# Lead in plated tin at the transport limit

**Question.** Tin is plated on a rotating disc from a solution of $\mathrm{Sn^{2+}}$ with a trace of $\mathrm{Pb^{2+}}$. Lead is deposited at its limiting current, and every lead ion that reaches the cathode is reduced and buried.

(a) Derive the ratio $X$ of impurity atoms to tin atoms in the deposit from the local concentration profile.

(b) Derive it again from the solution that leaves the disc.

(c) State what each route assumes.

(d) Evaluate $X$ for the model bath given below.

**Result to be shown.**

$$X=\frac{p\,n\,F\,k_m\,C}{\eta\, i},\qquad X\propto\frac{\omega^{1/2}}{i}\quad\text{at fixed } p,\ n,\ C,\ D,\ \nu,\ \eta .$$

## Conventions and flow (3 marks)

- $i>0$ is the magnitude of the total cathodic current density, and $\eta$ is the fraction of the total charge that deposits tin.
- $n$ is the number of electrons per tin atom. Here $n=2$.
- $p$ is the number of impurity atoms carried by one impurity ion or molecule. For $\mathrm{Pb^{2+}}$, $p=1$.
- $F$ is the Faraday constant.
- $C$ is the bulk molar concentration of the impurity species, and $D$ is its diffusion coefficient.
- $k_m$ is the molar flux of impurity species into the cathode divided by $C$.
- $X$ is a ratio of atom numbers. The corresponding atom fraction, counting impurity and tin atoms, is $X/(1+X)$.
- $\omega$ is the angular speed of the disc in radians per second, $\nu$ the kinematic viscosity, $z$ the height above the disc and $r$ the distance from its axis.

The flow is von Kármán's steady laminar flow. Its radial velocity is $v_r=r\omega\,G(\xi)$ with $\xi=z\sqrt{\omega/\nu}$. The scaled flow equations and their boundary conditions contain neither $\omega$ nor $\nu$, so the wall slope $b=G'(0)$ is a pure number. No slip gives $G(0)=0$, and the leading term near the wall is

$$v_r=a\,r\,z,\qquad a=b\,\omega^{3/2}\nu^{-1/2}.$$

Incompressibility requires $\partial v_z/\partial z=-\frac1r\,\partial(r v_r)/\partial r=-2az$. With $v_z=0$ at the wall,

$$v_z=-a z^2 .$$

These leading terms are used throughout the concentration layer.

## (a) First derivation: the local profile (8 marks)

**Step 1: equation.** In the steady state, with convection and diffusion as the transport processes, the impurity concentration $c$ obeys

$$v_r\frac{\partial c}{\partial r}+v_z\frac{\partial c}{\partial z}=D\nabla^2c .$$

Complete capture sets $c=0$ at $z=0$, and the bulk sets $c\to C$ as $z\to\infty$. Neither condition depends on $r$, nor does $v_z$. A profile $c(z)$ therefore satisfies the whole problem on a laterally unbounded disc if

$$D\,c''=-a z^2c' .$$

**Step 2: profile.** Division by $Dc'$ and integration give

$$c'(z)=c'(0)\,\exp\!\left(-\frac{a z^3}{3D}\right).$$

A second integration, from the wall to the bulk, fixes the slope. The substitution $u=az^3/(3D)$ turns the integral into a gamma function:

$$C=c'(0)\int_0^\infty \exp\!\left(-\frac{a z^3}{3D}\right)dz
=c'(0)\left(\frac{3D}{a}\right)^{1/3}\Gamma\!\left(\tfrac43\right).$$

**Step 3: mass-transfer coefficient.** Convection vanishes at the wall, so the flux into the cathode is $D\,c'(0)$. Dividing by $C$,

$$k_m=\frac{D^{2/3}a^{1/3}}{3^{1/3}\,\Gamma(4/3)}
=\frac{(b/3)^{1/3}}{\Gamma(4/3)}\,D^{2/3}\nu^{-1/6}\omega^{1/2}.$$

The power of $\omega$ follows from $a^{1/3}\propto(\omega^{3/2})^{1/3}=\omega^{1/2}$.

**Step 4: composition.** On an area element $dA$ during $dt$, the amount of impurity atoms buried is

$$dN_{\rm imp}=p\,k_m C\,dA\,dt .$$

The charge that deposits tin is $\eta i\,dA\,dt$, and one mole of tin takes the charge $nF$. Hence

$$dN_{\rm Sn}=\frac{\eta i}{nF}\,dA\,dt .$$

The quotient is

$$X=\frac{dN_{\rm imp}}{dN_{\rm Sn}}=\frac{p\,n\,F\,k_m\,C}{\eta\,i}.$$

With $k_m\propto\omega^{1/2}$, it scales as $\omega^{1/2}/i$ at fixed $p$, $n$, $C$, $D$, $\nu$ and $\eta$.

## (b) Second derivation: what the outflow lacks (8 marks)

This route counts the impurity missing from the departing solution. It obtains the power of $\omega$ by scaling, without solving for the profile.

**Step 1: balance on a cylinder.** Let a disc of radius $R$ be the base of a cylinder whose top lies in solution of concentration $C$. Solution enters through the top and leaves through the side. In the steady state its volume inflow equals its volume outflow,

$$Q=2\pi R\int v_r(R,z)\,dz .$$

Impurity enters at the rate $QC$ and leaves at the rate $2\pi R\int v_r c\,dz$. Diffusion through the top vanishes as the top is moved into the bulk, and radial diffusion is dropped. The rate of capture by the disc is the difference,

$$S=2\pi R\int_0^\infty v_r(R,z)\,[C-c(R,z)]\,dz .$$

**Step 2: scaling.** Define

$$\delta=\left(\frac{D}{a}\right)^{1/3},\qquad \zeta=\frac z\delta,\qquad \rho=\frac rR,\qquad c=C f(\rho,\zeta).$$

Without radial diffusion, the transport equation is $a r z\,\partial_r c-a z^2\partial_z c=D\,\partial_z^2c$. In the new variables each term on the left has the factor $a\delta C$, and the term on the right has the factor $DC/\delta^2$. These factors are equal because $a\delta^3=D$. There remains

$$\rho\zeta\,\frac{\partial f}{\partial\rho}-\zeta^2\frac{\partial f}{\partial\zeta}=\frac{\partial^2 f}{\partial\zeta^2},
\qquad f(\rho,0)=0,\qquad f(\rho,\infty)=1 .$$

This problem contains none of $D$, $\nu$, $\omega$, $C$ or $R$. It is taken to have one bounded solution, so $f$ is the same function for all values of these quantities.

**Step 3: capture rate.** Insert $v_r(R,z)=aRz$ and $z=\delta\zeta$ into $S$:

$$S=2\pi R^2a\delta^2C\,J,\qquad J=\int_0^\infty\zeta\,[1-f(1,\zeta)]\,d\zeta .$$

The integral $J$ is taken to converge. It is then a pure number, and it is positive because the disc captures impurity. Dividing $S$ by $\pi R^2C$ gives the mean mass-transfer coefficient

$$k_m=2J\,a\delta^2=2J\,D^{2/3}a^{1/3}=2J\,b^{1/3}D^{2/3}\nu^{-1/6}\omega^{1/2}.$$

**Step 4: composition of the whole deposit.** After a plating time $t$, the impurity missing from the outflow is in the deposit:

$$N_{\rm imp}=p\,S\,t=p\,k_mC\,\pi R^2t .$$

The total charge is $\pi R^2 i\,t$, where $i$ is now the mean current density. Faraday's law gives

$$N_{\rm Sn}=\frac{\eta\,\pi R^2 i\,t}{nF}.$$

The area and the time cancel in the quotient:

$$X=\frac{N_{\rm imp}}{N_{\rm Sn}}=\frac{p\,n\,F\,k_m\,C}{\eta\,i}\propto\frac{\omega^{1/2}}{i}$$

at fixed $p$, $n$, $C$, $D$, $\nu$ and $\eta$.

**Agreement of the prefactors.** The profile of part (a) has $f'(\zeta)=f'(0)e^{-\zeta^3/3}$ with $f'(0)=1/[3^{1/3}\Gamma(4/3)]$. It is independent of $\rho$ and satisfies the scaled problem. Integration by parts gives

$$J=\frac12\int_0^\infty\zeta^2f'(\zeta)\,d\zeta=\frac{f'(0)}2\int_0^\infty\zeta^2e^{-\zeta^3/3}\,d\zeta=\frac{f'(0)}2 .$$

Thus $2J=f'(0)$, whose value is 0.776, and the two expressions for $k_m$ coincide.

## (c) What each route assumes (3 marks)

**Both routes** assume:

- steady laminar flow, represented by its leading wall terms;
- constant $C$, $D$ and $\nu$;
- no migration of the impurity species;
- no effect of deposition or growth on the flow or on the position of the wall;
- capture and permanent burial of every impurity species that arrives.

**The first route** also assumes a laterally unbounded disc for the profile $c(z)$. Its composition formula is local. A single $X$ for the whole deposit follows if $\eta i$ is uniform.

**The second route** also assumes that radial diffusion can be dropped, that the scaled problem has one bounded solution and that $J$ converges. It allows $c$ to depend on $r$ at the outset. It uses the mean current density and the overall efficiency, so it gives the mean composition without requiring uniform current.

The scaling $X\propto\omega^{1/2}/i$ requires fixed $\eta$. If $\eta$ changes with speed or current, the same derivations give $X\propto\omega^{1/2}/(\eta i)$.

## (d) Model bath (3 marks)

The values of $D$, $\nu$, $\eta$ and $b$ are assumed model parameters. The other entries are given conditions.

| Quantity | Value | Status |
|---|---:|---|
| $D$ | 10⁻⁹ m²/s | assumed |
| $\nu$ | 10⁻⁶ m²/s | assumed |
| $\eta$ | 0.95 | assumed |
| $b$ | 0.51 | assumed |
| $\omega$ | 100 rad/s | given |
| $C$ | 0.01 mol/m³ | given |
| $i$ | 100 A/m² | given |
| $R$ | 5 mm | given |
| $t$ | 600 s | given |

The mass-transfer coefficient is 6.20 × 10⁻⁵ m/s. With $p=1$ and $n=2$, the ratio $X$ is 0.00126.

The amounts from part (b) give the same ratio: the deposit holds 2.92 × 10⁻⁸ mol of lead and 2.32 × 10⁻⁵ mol of tin. With atomic masses of 207.2 amu for lead and 118.71 amu for tin, the mass fraction of lead among the two metals is

$$w=\frac{X m_{\rm Pb}}{X m_{\rm Pb}+m_{\rm Sn}},$$

which equals 0.219 %.

**Charge check.** Each lead ion takes two electrons, as does each tin ion. The lead current divided by the tin current is therefore $2Fk_mC/(\eta i)=X$. The two metals together take the fraction $\eta(1+X)$ of the charge, here 0.9512. This is below 1, so the assumed efficiency is compatible with the lead current.

**Scaling check.** Multiplying $\omega$ by 4 doubles $k_m$. Doubling $i$ as well, at the same $\eta$, restores the original $X$.

Current densities of 50, 100 and 200 A/m² are compared through the ratio $X$ as a function of $\omega$, with all other inputs as in the table. Each curve rises as $\omega^{1/2}$, and at a given speed the higher current density gives the smaller lead content. The horizontal line marks $X$ of the model bath, which the three curves reach at 25, 100 and 400 rad/s, respectively.

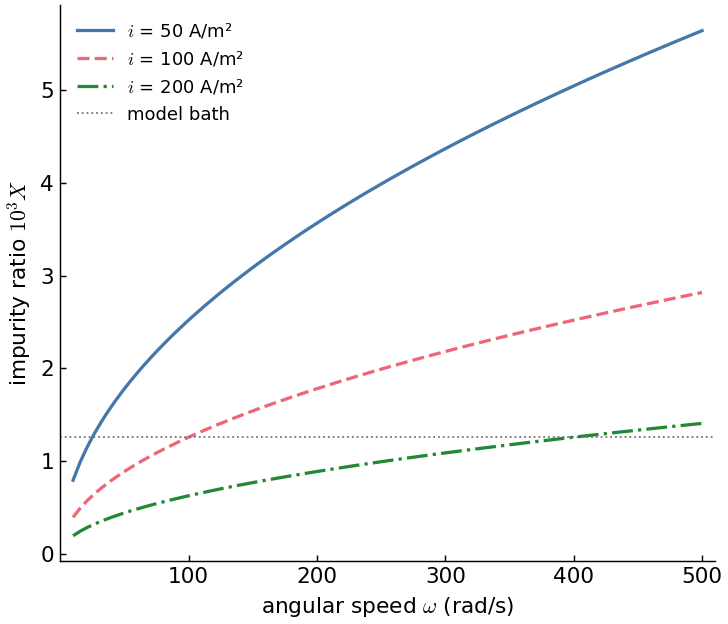

